Saturation law for thermal cleaning of silicon deposits by dissociative F₂ adsorption

1. Premises and counting conventions

I treat a silicon film on a chamber wall that is held at temperature T and exposed to F₂ without a plasma. The model rests on these premises.

(a) F₂ molecules strike the wall with flux J, counted in molecules per unit area and time. J is constant during the clean and the same all over the surface.

(b) The film surface offers c adsorption sites per unit area, and each site holds at most one fluorine adatom. The occupied fraction is the coverage θ(t), so the adatom density is cθ. As silicon leaves, the newly exposed surface offers the same c, until the film is gone.

(c) An F₂ molecule sticks by dissociating onto two neighbouring vacant sites. On the bare surface it sticks with probability s₀. Occupied sites are distributed at random, without correlation between neighbours.

(d) Adatoms are lost by leaving in SiF₄. The loss is of first order in coverage: kcθ fluorine atoms leave per unit area and time, where k is a rate constant at the wall temperature.

(e) SiF₄ does not return to the surface, no other species occupies sites, and no other path removes fluorine or silicon.

(f) The film contains N silicon atoms per unit volume.

The convention in (d) fixes the later factors. The product kcθ counts fluorine atoms, not SiF₄ molecules. The first-order form is a premise about the kinetics, whereas the four fluorine atoms per molecule enter through stoichiometry.

I write q for the steady value of θ and R for the steady removal rate, a film thickness per unit time.

2. The adatom balance

By (c), a given site is vacant with probability 1 − θ. Without correlation, two neighbouring sites are both vacant with probability (1 − θ)². The sticking probability is therefore

s(θ) = s₀(1 − θ)².

The number of molecules that stick per unit area and time is J s(θ). Each of them supplies two adatoms, so the gain of adatoms is 2s₀J(1 − θ)². The loss is kcθ by (d). The adatom density cθ changes at the difference of the two:

c dθ/dt = 2s₀J(1 − θ)² − kcθ.   (1)

I divide by c and define

a = 2s₀J/c,   b = kc/(2s₀J).   (2)

Here a is the number of adatoms supplied per site and time on the bare surface, and b is the ratio of the loss at full coverage to the supply at zero coverage. Since ab = k, equation (1) becomes

dθ/dt = a[(1 − θ)² − bθ].   (3)

3. The steady coverage

Setting the right side of (3) to zero gives

(1 − q)² = bq.   (4)

Before solving it I check that it determines one coverage. The function f(q) = (1 − q)² − bq has the derivative −2(1 − q) − b, which is negative for 0 ≤ q ≤ 1 and b > 0. It falls from f(0) = 1 to f(1) = −b. There is therefore one root between 0 and 1.

Expanding (4) gives

q² − (2 + b)q + 1 = 0.

The roots are

1 + b/2 ± √[(1 + b/2)² − 1].

The radicand is 1 + b + b²/4 − 1 = b + b²/4. The constant term of the quadratic says that the product of the roots is 1, so one root lies below 1 and the other above. A coverage cannot exceed 1, which selects the minus sign:

q = 1 + b/2 − √(b + b²/4).   (5)

The rejected root is 1/q. This gives a second form of the same result,

q = 1/[1 + b/2 + √(b + b²/4)],   (6)

which contains no difference of nearly equal terms when b is large.

4. From coverage to removal rate

In the steady state kcq fluorine atoms leave per unit area and time. Each SiF₄ molecule carries four of them, so kcq/4 molecules leave. Each molecule carries one silicon atom, and each silicon atom accounts for the film volume 1/N. Hence

R = kcq/(4N),   (7)

with q from (5). This is the saturation law.

I can also count from the supply side. Per unit area and time, s₀J(1 − q)² molecules of F₂ stick. Two F₂ molecules are needed for one SiF₄, so

R = s₀J(1 − q)²/(2N).   (8)

Equations (7) and (8) agree because of (4): replacing (1 − q)² by bq in (8) gives s₀J·kcq/(2s₀J·2N) = kcq/(4N).

5. Two ceilings and the crossover between them

Equations (7) and (8) suggest two reference rates:

R_s = kc/(4N),   R_f = s₀J/(2N).   (9)

R_s is the removal rate of a fully covered surface. R_f is the rate that would follow if every molecule met a bare surface. Because 0 < q < 1, (7) gives R < R_s and (8) gives R < R_f. Their ratio is R_s/R_f = kc/(2s₀J) = b, so b compares the two ceilings.

Weak supply, b → ∞. In (6) the denominator divided by b tends to 1/2 + 1/2 = 1, so bq → 1. Then R/R_f = bq → 1, and the rate becomes proportional to J.

Strong supply, b → 0. From (4), 1 − q = √(bq), and q → 1, so (1 − q)/√b → 1. To leading order

R ≈ R_s(1 − √b).

Since b is proportional to 1/J, the gap to the ceiling closes as J^(−1/2).

Half coverage. Putting q = 1/2 into (4) gives 1/4 = b/2, so b = 1/2. By (2) the corresponding flux is

J_half = kc/s₀.   (10)

At this flux the film is removed at half of R_s.

The law can also be written without the coverage. By (7), q = R/R_s, and (8) becomes R = R_f(1 − R/R_s)². I divide by J and take the positive square root:

√(R/J) = √(s₀/(2N)) · (1 − R/R_s).   (11)

If J is varied at fixed wall temperature, with s₀, k, c and N unchanged, √(R/J) plotted against R is a straight line. Its intercept at R = 0 is √(s₀/(2N)), and its extension reaches zero at R = R_s. The two intercepts therefore determine s₀/N and kc/N. They do not separate k from c.

6. Reaction order and sensitivity

I define the local reaction order in F₂ as n = d ln R/d ln J at fixed k, c, s₀ and N. Taking the logarithm of (4) gives

2 ln(1 − q) = ln b + ln q.

Differentiating, with dq = q d ln q, I find

−[2q/(1 − q)] d ln q = d ln b + d ln q,

and therefore

d ln q/d ln b = −(1 − q)/(1 + q).

At fixed k and c, R is proportional to q and d ln b = −d ln J. Hence n = (1 − q)/(1 + q). To express this through b, I use (1 − q)² = bq and (1 + q)² = (1 − q)² + 4q = (b + 4)q. Their ratio gives

n = √[b/(b + 4)].   (12)

The order lies between 0 and 1. It falls as the flux rises, because b falls and (12) increases with b.

The same derivative shows how R responds to all parameters. From (7), ln R = ln(kc) + ln q − ln(4N), and from (2), d ln b = d ln(kc) − d ln(s₀J). Therefore

d ln R = (1 − n) d ln(kc) + n d ln(s₀J) − d ln N.   (13)

The weights of surface loss and gas supply add up to 1. For n < 1/2 a small relative change of kc moves the rate more than an equal relative change of s₀J.

7. Start of the clean and clearing time

The law (7) describes the steady state, while a clean begins on a surface without fluorine. I therefore solve (3) with θ(0) = 0 to find how much removal is lost during the start.

The roots of the quadratic are q and 1/q, so (3) factorises:

dθ/dt = a(q − θ)(1/q − θ).

For θ < q both factors are positive and the coverage rises towards q. Differentiating the logarithm of the ratio of the two factors gives

d/dt ln[(q − θ)/(1/q − θ)] = −(dθ/dt)(1/q − q)/[(q − θ)(1/q − θ)] = −a(1/q − q).

The right side is constant. I set

λ = a(1/q − q),   E(t) = exp(−λt).

At t = 0 the ratio equals q², so at time t it equals q²E. Solving for θ:

q − θ = q²E(1/q − θ) = qE − q²Eθ,

θ(t) = q(1 − E)/(1 − q²E).   (14)

Thus θ tends to q, and at late times the difference decays with the time constant 1/λ.

The thickness removed up to time t is h(t) = (kc/4N)∫θ dt′, taken from 0 to t. I write θ = q − (q − θ). By (14),

q − θ = q(1 − q²)E/(1 − q²E).

Since dE/dt = −λE and λ = a(1 − q²)/q, this is the time derivative of (1/a) ln(1 − q²E):

(1/a) · q²λE/(1 − q²E) = q(1 − q²)E/(1 − q²E).

The integral of q − θ from 0 to t is therefore (1/a) ln[(1 − q²E)/(1 − q²)]. With k/a = b I obtain

h(t) = Rt − (bc/4N) ln[(1 − q²E(t))/(1 − q²)].   (15)

The logarithm starts at zero and rises towards ln[1/(1 − q²)]. The thickness lost to the start thus stays below

δ = (bc/4N) ln[1/(1 − q²)].   (16)

A film of initial thickness H is cleared at the time t_c for which h(t_c) = H. Equations (15) and (16) bracket this time:

H/R < t_c < (H + δ)/R.   (17)

The steady law therefore gives the clearing time with an error below δ/R, whatever the film thickness.

8. Flux from pressure

For the illustration I need J from the F₂ partial pressure p. I take F₂ as an ideal gas in equilibrium at the wall temperature, with molecular mass m. Its number density is p/(k_B T). The velocity component v towards the wall has a Gaussian distribution with variance k_B T/m. Molecules with v > 0 reach the wall, and the mean of v over this half of the distribution, normalised to all molecules, is

∫₀^∞ v √[m/(2πk_B T)] exp[−mv²/(2k_B T)] dv = √[k_B T/(2πm)].

Multiplication by the number density gives

J = p/√(2πmk_B T).   (18)

9. Illustration: amorphous silicon on a PECVD wall

I take a model film of amorphous silicon with H = 300 nm on a wall at T = 500 K. The F₂ partial pressure is p = 200 Pa and the molecular mass is m = 38 amu. The surface and film parameters are assumed: s₀ = 10⁻⁴, k = 20 s⁻¹, c = 10¹⁵ cm⁻² and N = 5 × 10²² cm⁻³. The rates and times below therefore belong to this model film.

Flux and ratio. Equation (18) gives J = 3.82 × 10²⁰ cm⁻² s⁻¹. The bare-surface supply of adatoms is 2s₀J = 7.65 × 10¹⁶ cm⁻² s⁻¹, and the loss at full coverage is kc = 2.00 × 10¹⁶ cm⁻² s⁻¹. Their ratio is b = 0.262.

Coverage and rate. Equation (5) gives q = 0.603. Equation (7) then gives

R = 0.603 nm/s = 36.2 nm/min.

The two ceilings are R_s = 1 nm/s and R_f = 3.82 nm/s. The rate lies below both, as Section 5 requires.

Clearing time. The steady estimate is H/R = 498 s. The late-time constant of the coverage is 1/λ = 12.4 ms. The thickness lost to the start is below δ = 0.00591 nm, which delays clearing by less than δ/R = 9.80 ms.

Response to pressure. By (10) and (18), half coverage would occur at 105 Pa, below the chosen pressure. The local order from (12) is n = 0.248. Doubling the F₂ pressure at the same temperature halves b, raises the coverage to 0.698 and multiplies the removal rate by 1.16. This is less than 2ⁿ = 1.19, as it must be, because the order falls while the pressure rises.

The plot below shows R and its two ceilings against the F₂ partial pressure at T = 500 K, with s₀, k, c and N held at the values above. At low pressure R follows the supply ceiling R_f, and at high pressure it bends over towards the surface ceiling R_s. It passes half of R_s at 105 Pa, and the approach to R_s beyond that is slow.

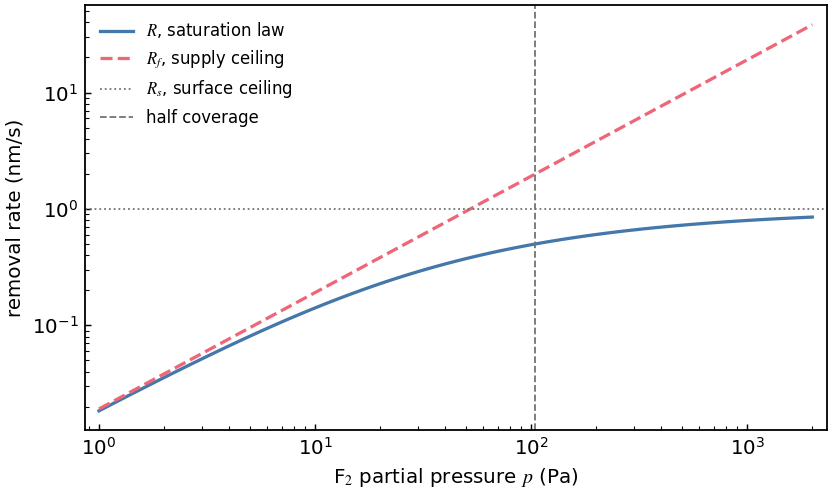

By (13), a small relative change of kc enters the rate with weight 0.752, and one of s₀J with weight 0.248. In this model the clean is therefore more sensitive to the loss of adatoms as SiF₄ than to the supply of F₂.